# Loss of critical height by a softened sidewall skin

I want the factor by which the capillary pull-in height of a resist line falls when liquid softens a thin layer on each sidewall. The plan is to find the bending stiffness of the layered line, find how the pull-in height depends on that stiffness, and take the ratio of the two heights.

## Premises and conventions

**Geometry.** Two equal, long, parallel lines of width $W$ and height $H$ stand on a rigid base, with a gap $d$ between them. The coordinate $z$ runs up from the base and $x$ runs across a line from its mid-plane. All forces and stiffnesses are per unit length of line.

**Skin.** A layer of thickness $a\le W/2$ on each sidewall has modulus $E_s$, and the core of width $W-2a$ has modulus $E$, with $0<E_s\le E$. The layers are bonded and linearly elastic, and their thickness does not depend on $z$. Hydration changes the modulus but leaves $W$ and $d$ unchanged and builds in no stress.

**Moduli.** I use plane-strain moduli, because a long line cannot strain along its length. For Young's modulus $Y$ and Poisson's ratio $\nu$, zero strain along the line requires a stress $\nu\sigma$ in that direction when the vertical stress is $\sigma$. The vertical strain is then $\varepsilon=(\sigma-\nu^2\sigma)/Y$, so that
$$\sigma=\frac{Y}{1-\nu^2}\,\varepsilon .$$
The prefactor is what I call $E$ in the core and $E_s$ in the skin.

**Bending.** Slopes are small, cross-sections stay plane and normal to the bent axis, and shear deflection is left out.

**Liquid.** The gap between the two lines is filled to the top, while the outer trenches have drained. The skins on the outer sidewalls remain hydrated. The meniscus stays at the line tops as the lines bend, and liquid can leave the gap as it narrows. The surface tension is $\gamma$ and the contact angle is $\theta<90^\circ$. The load is the Laplace pressure difference; gravity and the direct pull of the contact line are left out.

**Pull-in height.** This is the greatest $H$ for which the two lines have an equilibrium with an open gap.

## Step 1: stiffness of the layered line

Let $w(z)$ be the deflection toward the gap. With plane sections, the bending strain is $\varepsilon=-w''x$, where $x$ is positive toward the gap. The modulus profile $E(x)$ is even in $x$, so the net vertical force
$$\int_{-W/2}^{W/2}E(x)\,\varepsilon\,dx=-w''\int_{-W/2}^{W/2}E(x)\,x\,dx$$
vanishes. The mid-plane is therefore the neutral plane, with or without the skins.

The bending moment is
$$M=-\int_{-W/2}^{W/2}\sigma x\,dx=D\,w'',\qquad D=\int_{-W/2}^{W/2}E(x)\,x^2\,dx .$$

I split the integral at the two core boundaries:
$$D=2E\int_0^{W/2-a}x^2dx+2E_s\int_{W/2-a}^{W/2}x^2dx .$$
The first term is
$$\frac{2E}{3}\left(\frac W2-a\right)^3=\frac{E(W-2a)^3}{12},$$
and the second is
$$\frac{2E_s}{3}\left[\left(\frac W2\right)^3-\left(\frac W2-a\right)^3\right]=\frac{E_s\left[W^3-(W-2a)^3\right]}{12}.$$

Now I define
$$q=\left(1-\frac{2a}{W}\right)^3,\qquad r=\frac{E_s}{E}.$$
Taking out $EW^3/12$, which is the stiffness $D_0$ of the unsoftened line, gives
$$\boxed{D=D_0\,[\,q+r(1-q)\,]},\qquad D_0=\frac{EW^3}{12}.$$

So $q$ is the share of the original bending stiffness that the core supplied, and $1-q$ is the share that the two skins supplied. Softening multiplies the second share by $r$.

## Step 2: deflection under a uniform pressure

Let the pressure outside the pair exceed that in the gap by $p$. The static liquid has a uniform pressure once gravity is left out, so $p$ acts evenly over the whole height.

At height $z$, the load above is $p(H-z)$, and its mean lever arm is $(H-z)/2$. Moment balance gives
$$D\,w''=\frac{p(H-z)^2}{2}.$$
The base is clamped, so $w'(0)=0$, and one integration yields
$$w'(z)=\frac{p}{6D}\left[H^3-(H-z)^3\right].$$
With $w(0)=0$, a second integration yields
$$w(z)=\frac{p}{6D}\left[H^3z+\frac{(H-z)^4-H^4}{4}\right].$$
The tip deflection is therefore
$$\delta=w(H)=\frac{p}{6D}\left(H^4-\frac{H^4}{4}\right)=\frac{pH^4}{8D}.$$

The tip slope is $w'(H)=pH^3/(6D)=4\delta/(3H)$, which I will need for the illustration.

## Step 3: the pressure grows as the gap closes

Both lines have the same stiffness and carry the same pressure difference, so their tip deflections are equal. The gap at the meniscus is $g=d-2\delta$.

To the small-slope order used here, I treat the walls at the meniscus as parallel. A cylindrical meniscus that meets them at angle $\theta$ has radius $g/(2\cos\theta)$. Laplace's law then gives
$$p=\frac{2\gamma\cos\theta}{d-2\delta}.$$

I insert this into the tip deflection and use the fractional closure $u=2\delta/d$:
$$u=\frac{2}{d}\,\frac{H^4}{8D}\,\frac{2\gamma\cos\theta}{d(1-u)}.$$
Hence
$$u(1-u)=\lambda,\qquad \lambda=\frac{\gamma\cos\theta\,H^4}{2Dd^2}.$$

Height and stiffness enter this equilibrium condition through the single combination $H^4/D$. This is where the fourth root will come from.

## Step 4: the pull-in height

The roots are
$$u_\pm=\frac{1\pm\sqrt{1-4\lambda}}{2}.$$
They are real for $\lambda\le1/4$ and merge at $u=1/2$. At pull-in, half the gap has closed, and each tip has moved by $d/4$.

I check which root resists a disturbance. Let both lines be displaced symmetrically in the shape found in Step 2, with a variable amplitude. Write that shape as $w=\delta\,\phi(z)$ and let $A=\int_0^H\phi\,dz$. The pressure supplies a generalised closing force $pA$. The elastic restoring force is proportional to $\delta$, and it must balance $pA$ when $\delta=pH^4/(8D)$, so it equals $8DA\delta/H^4$. The net closing force on one line is
$$F=A\left(p-\frac{8D\delta}{H^4}\right)=\frac{4ADd}{H^4}\left(\frac{\lambda}{1-u}-u\right).$$

An equilibrium resists this disturbance if $F$ falls as $u$ rises:
$$\frac{\lambda}{(1-u)^2}<1 .$$
Using $\lambda=u(1-u)$, this becomes $u/(1-u)<1$, or $u<1/2$. The lower root passes the test, and the upper root fails it. For $\lambda>1/4$, the product $u(1-u)$ stays below $\lambda$, so $F>0$ at every open gap and the lines are drawn toward contact.

Setting $\lambda=1/4$ gives the pull-in height for any stiffness $D$:
$$\boxed{H_c=\left(\frac{D\,d^2}{2\gamma\cos\theta}\right)^{1/4}}.$$
For the unsoftened line, $D=D_0$, and
$$H_0=\left(\frac{E\,W^3d^2}{24\,\gamma\cos\theta}\right)^{1/4}.$$

## Step 5: the height factor

The softened line has the same $W$, $d$, $\gamma$ and $\theta$ as the unsoftened one. When I divide the two pull-in heights, everything except the stiffness ratio cancels:
$$\boxed{S=\frac{H_s}{H_0}=\left(\frac{D}{D_0}\right)^{1/4}=\left[q+\frac{E_s}{E}(1-q)\right]^{1/4},\qquad q=\left(1-\frac{2a}{W}\right)^3}$$

This is the result I was after. It holds under the premises listed at the start, with the same liquid, width and gap in both cases.

## Limits and thin-skin form

Let $s=2a/W$ be the fraction of the width that is softened, and let $\beta=1-r$. Then
$$S^4=1-\beta\left[1-(1-s)^3\right].$$

- With no skin, $s=0$ and $S=1$. With no softening, $\beta=0$ and again $S=1$.
- With the line softened through, $s=1$ and $S=r^{1/4}$.
- In the limit $r\to0$ at fixed $s<1$, $S\to(1-s)^{3/4}$. The core alone then carries the moment, while the skin still fixes the gap.

For $\beta>0$, the derivative
$$\frac{d(S^4)}{ds}=-3\beta(1-s)^2$$
is negative for $0\le s<1$. The pull-in height therefore falls steadily with skin thickness, from $H_0$ to $r^{1/4}H_0$.

For a thin skin I expand the cube, $1-(1-s)^3=3s-3s^2+O(s^3)$, and then the fourth root, $(1-y)^{1/4}=1-\frac y4-\frac{3y^2}{32}+O(y^3)$, with $y=3\beta s-3\beta s^2+O(s^3)$. Collecting powers of $s$:
$$S=1-\frac{3\beta}{4}s+\left(\frac{3\beta}{4}-\frac{27\beta^2}{32}\right)s^2+O(s^3).$$
In terms of the skin thickness, the first-order fractional loss of height is
$$1-S\simeq\frac32\left(1-\frac{E_s}{E}\right)\frac aW .$$

## Why a width-averaged modulus misleads

Suppose I stretched the line vertically instead of bending it. The strain would be uniform, and the stiffness would be
$$\int_{-W/2}^{W/2}E(x)\,dx=EW(1-\beta s).$$
This defines an average modulus $E(1-\beta s)$. Put into the formula for $H_0$, it would predict a height factor $(1-\beta s)^{1/4}$.

The bending result has $1-(1-s)^3$ in place of $s$. The difference is
$$1-(1-s)^3-s=2s-3s^2+s^3=s(1-s)(2-s),$$
which is positive for $0<s<1$. For $\beta>0$, the averaged modulus therefore overestimates the pull-in height of a partly softened line. The reason is the weight $x^2$ in $D$: the skins lie farthest from the neutral plane.

## The skin a given line can tolerate

For a line of height $H$, let $m=H/H_0$ with $r^{1/4}\le m\le1$ and $r<1$. The line is at its pull-in height when $S=m$, which means
$$q+r(1-q)=m^4\quad\Longrightarrow\quad q=\frac{m^4-r}{1-r}.$$
Taking the cube root and solving for the thickness gives
$$a_{\max}=\frac W2\left[1-\left(\frac{m^4-r}{1-r}\right)^{1/3}\right].$$
Because $S$ falls with $a$, a thicker skin puts the pull-in height below $H$.

## Numerical illustration: a metal-oxide resist line with a hydrated skin

I take a model metal-oxide resist pattern with $W=12$ nm, $d=12$ nm and line height $H=33$ nm. The material and liquid parameters are all assumed:

- plane-strain modulus of the core: $E=10$ GPa
- plane-strain modulus of the hydrated skin: $E_s=2$ GPa
- skin thickness on each side: $a=1.5$ nm
- surface tension of the rinse: $\gamma=0.07$ N/m
- cosine of the contact angle: $\cos\theta=0.9$

**Without the skin.** The pull-in height is $H_0=35.8$ nm, above the line height. Since $4\lambda=(H/H_0)^4=m^4$, the stable closure is
$$u_-=\frac{1-\sqrt{1-m^4}}{2}=0.236.$$
Each tip leans by $u_-d/2=1.41$ nm, and the gap stays open.

**With the skin.** The softened fraction of the width is $s=0.250$, and the core's share of the original stiffness is $q=0.422$. The stiffness ratio is
$$\frac{D}{D_0}=q+\frac{E_s}{E}(1-q)=0.537,$$
and the height factor is $S=0.856$. The pull-in height becomes
$$H_s=S\,H_0=30.7\ \text{nm}.$$

This lies below the line height, so the model line that stood without the skin now collapses. The stiffness has fallen by 46.2 %, and the fourth root turns this into a height loss of 14.4 %. At the new pull-in height, the tip slope is $d/(3H_s)=0.130$.

The width-averaged modulus would have given a pull-in height of 33.9 nm, above the line height, and would have wrongly passed this pattern. The tolerable skin thickness is $a_{\max}=0.801$ nm per side, less than the assumed 1.5 nm. In this model, keeping the line upright with the same rinse and the same moduli requires hydration to stop before that depth.

The plot below shows the pull-in height against skin thickness, from the bending stiffness and from the width-averaged modulus, with $W=12$ nm, $d=12$ nm, $E=10$ GPa, $E_s=2$ GPa, $\gamma=0.07$ N/m and $\cos\theta=0.9$ held fixed. The bending curve drops below the line height at $a_{\max}$, whereas the averaged modulus puts that crossing at a thicker skin. The two curves meet only at the ends, where the line has no skin or is softened through.

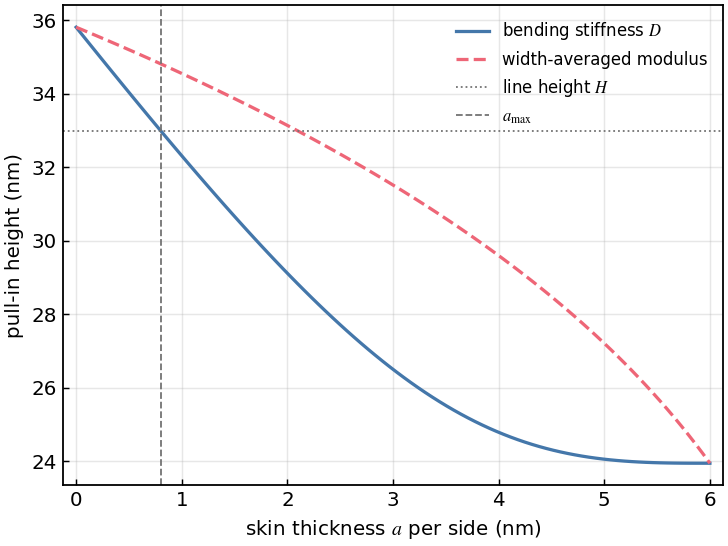

